# Prediction: double the interface conductance, and a second null appears

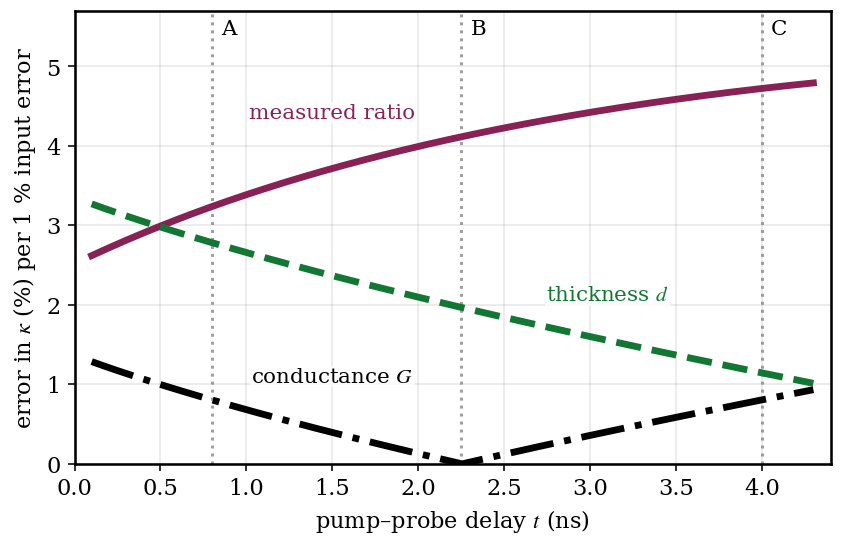

The curves come from a layered heat-flow model of time-domain thermoreflectance, for a 62 nm aluminium-like film on a sapphire-like substrate. The measured ratio is $-V_\mathrm{in}/V_\mathrm{out}$, the in-phase over the out-of-phase signal.

Each marked delay has its use. Of the three, A passes on the least ratio error to the substrate conductivity $\kappa$, B removes the error from $G$, and C suffers least from a poorly known $d$.

Now double $G$ from 43 to 86 MW m⁻² K⁻¹ and keep everything else.

## Where the nulls should go

The black curve's kink marks a sign change. Before it, a larger $G$ raises the ratio, because $V_\mathrm{out}$ shrinks more than $V_\mathrm{in}$; after it, faster film cooling wins. Doubling $G$ halves the film's cooling time, $C_\mathrm{m}d/G$ ($C_\mathrm{m}$: the film's volumetric heat capacity), from 3.5 to 1.7 ns. If the kink simply followed this time, its delay would halve. It should move further still, since the substrate then holds a larger share of the thermal resistance and $V_\mathrm{out}$ depends less on $G$.

The green curve has no null in the window, but it is heading for one. Between 3 and 4 ns it falls by about 0.45, to roughly 1.15. A straight continuation reaches zero about 2.6 ns later, near 6.6 ns. Halved, that is 3.3 ns, inside the window. The pulse period and modulation frequency do not scale with $G$, so this is an estimate.

## The predicted figure

- **Black:** the kink lies much closer to A than to B. A becomes the best of the three against errors in $G$.
- **Green:** a new kink appears between B and C, and the curve rises again after it.

B thus loses its purpose. The choice becomes a short delay when $G$ is uncertain, or one slightly before C when $d$ is.

The run behind this took 0.1 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
